Dear colleague,

If your MoS₂ islands are equilibrated hexagons bounded by two kinds of edge, their shape gives the ratio of the two edge energies. Take a flat island with three zigzag edges of one termination, alternating with three of the other. Let $a>0$ and $b>0$ be their excess free energies per unit length, at fixed temperature and fixed sulfur chemical potential. The outward normals of the $a$ edges point at angles $0,\ 2\pi/3,\ 4\pi/3$, and those of the $b$ edges at $\pi/3,\ \pi,\ 5\pi/3$. No other edges occur. At fixed area $A$ the island of lowest edge energy has edge lengths

$$L_a : L_b = (2b-a) : (2a-b)\qquad\text{for}\qquad \tfrac12<\frac ab<2 .$$

This is a hexagon. For $a/b\le\tfrac12$ the island is a triangle of $a$ edges, and for $a/b\ge 2$ a triangle of $b$ edges.

The edge lengths $L_a$ and $L_b$ at fixed area $A$, in units of the side of an equilateral triangle of that area, are plotted against $a/b$. Between the marked ratios $\tfrac12$ and 2 the $a$ edges shrink and the $b$ edges grow, and the two are equally long at $a=b$. Outside this range one kind of edge is absent and the other keeps the full side of the triangle.

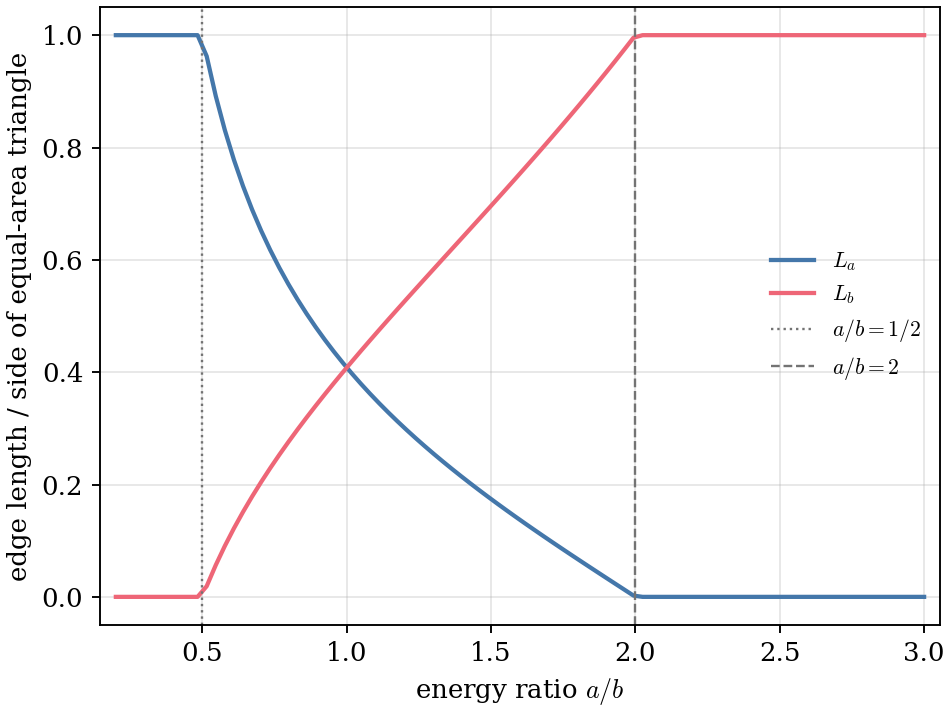

## First derivation: minimising over edge lengths

Let each $a$ edge have length $x\ge0$ and each $b$ edge length $y\ge0$. Extending the $a$ edges gives an equilateral triangle of side $x+2y$, from which the $b$ edges cut three corner triangles of side $y$. Hence

$$A=\frac{\sqrt3}{4}\left[(x+2y)^2-3y^2\right]=\frac{\sqrt3}{4}\,(x^2+4xy+y^2),\qquad E=3(ax+by).$$

Set $p=x+y$, $q=x-y$ and $A=\tfrac{\sqrt3}{4}\,Q$. The area condition becomes $Q=\tfrac32p^2-\tfrac12q^2$, so that

$$p(q)=\sqrt{\frac{2Q+q^2}{3}},\qquad \frac{dp}{dq}=\frac{q}{3p}.$$

The conditions $x,y\ge0$ mean $|q|\le p$, which is the interval $-\sqrt Q\le q\le\sqrt Q$. The energy and its slope are

$$E=\frac32\left[(a+b)\,p+(a-b)\,q\right],\qquad \frac{dE}{dq}=\frac32\left[(a+b)\frac{q}{3p}+a-b\right].$$

The ratio $q/p$ increases strictly with $q$, from $-1$ to $1$ across the interval. The slope therefore also increases strictly, and $E$ has one minimum. A zero of the slope requires

$$\frac qp=\frac{3(b-a)}{a+b}.$$

It lies inside the interval when $3|b-a|<a+b$, which is the same as $\tfrac12<a/b<2$. Then

$$\frac xy=\frac{p+q}{p-q}=\frac{(a+b)+3(b-a)}{(a+b)-3(b-a)}=\frac{2b-a}{2a-b}.$$

The ends of the interval cover the other cases:

- At $q=p$, where $y=0$, the slope is $2a-b$. If $a/b\le\tfrac12$ this is not positive, so $E$ falls all the way to this end and the minimum is the $a$ triangle.
- At $q=-p$, where $x=0$, the slope is $a-2b$. If $a/b\ge2$ this is not negative, so $E$ rises from this end and the minimum is the $b$ triangle.

Inserting the stationary $q/p$ into the area condition gives the energy of the hexagon,

$$E_{\min}=2\sqrt{\sqrt3\,A\,(4ab-a^2-b^2)} .$$

## Second derivation: an inequality between areas

Let $\mathbf n_i$ be the six normals and $\gamma_i$ the matching energies, $a$ or $b$. Define the region

$$W=\{\mathbf r:\ \mathbf r\cdot\mathbf n_i\le\gamma_i\ \text{for all six } i\},$$

with lengths measured in units of energy per length. Let $h_W(\mathbf n)$ be the largest value of $\mathbf r\cdot\mathbf n$ in $W$. By construction $h_W(\mathbf n_i)\le\gamma_i$, with equality for every edge of nonzero length that $W$ has.

Consider any convex island $K$ of area $A$ whose edges have these normals and lengths $l_i\ge0$, not necessarily threefold. The mixed area of $K$ and $W$ is $V(K,W)=\tfrac12\sum_i h_W(\mathbf n_i)\,l_i$. Minkowski's inequality for convex regions of positive area states $V(K,W)^2\ge A\,|W|$, with equality if and only if $K$ is a scaled and shifted copy of $W$. Hence

$$E(K)=\sum_i\gamma_i l_i\ \ge\ \sum_i h_W(\mathbf n_i)\,l_i\ \ge\ 2\sqrt{A\,|W|}.$$

A scaled copy of $W$ attains both equalities, because its edges are those for which $h_W=\gamma_i$. The equilibrium shape is therefore that of $W$, and it is unique up to a shift.

It remains to measure the edges of $W$. Points on the line of the $a$ edge with normal angle 0 are $(a,t)$. The other five conditions restrict $t$ as follows:

- The $b$ normals at $\pm\pi/3$ require $\tfrac a2\pm\tfrac{\sqrt3}{2}t\le b$, or $|t|\le(2b-a)/\sqrt3$.
- The $a$ normals at $\pm2\pi/3$ require $-\tfrac a2\pm\tfrac{\sqrt3}{2}t\le a$, or $|t|\le\sqrt3\,a$.
- The $b$ normal at $\pi$ requires $-a\le b$, which holds.

Exchanging $a$ and $b$ gives the other edge. Thus, with a negative or zero value meaning that the edge is absent,

$$L_a=2\min\left(\frac{2b-a}{\sqrt3},\ \sqrt3\,a\right),\qquad L_b=2\min\left(\frac{2a-b}{\sqrt3},\ \sqrt3\,b\right).$$

For $\tfrac12<a/b<2$ the first entry is the smaller one in both, and the stated ratio follows. For $a/b\le\tfrac12$ the $b$ edges are absent and $L_a=2\sqrt3\,a$, a triangle. For $a/b\ge2$ the roles are exchanged.

In the hexagonal range $|W|=\tfrac12\cdot3(aL_a+bL_b)=\sqrt3\,(4ab-a^2-b^2)$. The bound $2\sqrt{A|W|}$ then equals the $E_{\min}$ of the first derivation.

## What each route assumes

Both routes take $a$ and $b$ as positive constants, independent of edge length. They fix the area and leave out corner and elastic energies.

The first route also assumes that the island is threefold, with equal lengths within each set of edges. It then needs calculus in one variable.

The second route assumes a convex island but no symmetry of its shape. The threefold shape follows from the threefold energies. Its price is Minkowski's inequality. It also shows what "no other edges" can be relaxed to: a further orientation $\mathbf m$ leaves the result unchanged if its energy is at least $h_W(\mathbf m)$. For the hexagon and a normal at $\pi/6$, midway between the two zigzag normals, this threshold is $(a+b)/\sqrt3$.

## Using it under sulfur gas

If you measure $\rho=L_a/L_b$ on an equilibrated hexagon, inverting the ratio gives

$$\frac ab=\frac{\rho+2}{2\rho+1}.$$

An illustrative reading $\rho=$ 3 gives $a/b=$ 0.714.

To see how gas pressure moves the shape, take a model island with a fixed number $N$ of Mo atoms, in equilibrium with ideal S₂ vapour at 1000 K. Since $\mu_{\rm S}=\tfrac12\mu_{{\rm S}_2}$, a pressure $P$ shifts the sulfur chemical potential from its value at $P_0=$ 100 Pa by

$$\Delta\mu=\tfrac12k_BT\ln\frac{P}{P_0}.$$

Let $d$ be the edge period and $\nu_i$ the number of sulfur atoms per period in excess of two per Mo atom. With a fixed structure of each edge, the energies per period are

$$a\,d=\varepsilon_a-\nu_a\Delta\mu,\qquad b\,d=\varepsilon_b-\nu_b\Delta\mu .$$

The assumed values are $\varepsilon_a=$ 0.6 eV and $\varepsilon_b=$ 1.4 eV, with an assumed excess of 2 sulfur atoms per three periods on the $a$ edge and 1 on the $b$ edge. At $P_0$ the ratio $a/b$ is 0.429, so the model island is an $a$ triangle. The transition $b=2a$ occurs at

$$\Delta\mu^*=\frac{2\varepsilon_a-\varepsilon_b}{2\nu_a-\nu_b},\qquad P^*=P_0\,e^{2\Delta\mu^*/k_BT},$$

that is, at $\Delta\mu^*=$ −0.200 eV and $P^*=$ 0.964 Pa. Below $P^*$ the difference $2a-b$ is positive. Because $\nu_a=2\nu_b$, the difference $2b-a$ keeps its positive value at every pressure, so the model island stays hexagonal for all $P<P^*$.

For lengths, assign the model the in-plane lattice constant of bulk 2H MoS₂ as edge period, $d=$ 3.16 Å (compiled value at 300 K, arXiv:1605.07067). Each Mo atom occupies an area $\sqrt3\,d^2/2$, so $Q=2d^2N$ and

$$L_b=\sqrt{\frac{Q}{\rho^2+4\rho+1}},\qquad L_a=\rho L_b .$$

For $N=$ 10000 the model gives:

| S₂ pressure (Pa) | $a/b$ | $L_a$ (nm) | $L_b$ (nm) |
|---|---|---|---|
| 100 | 0.429 | 44.7 | 0 |
| 0.001 | 0.595 | 35.8 | 4.82 |

Lowering the sulfur pressure raises $a$ relative to $b$ in this model and opens the three $b$ edges at the corners of the triangle.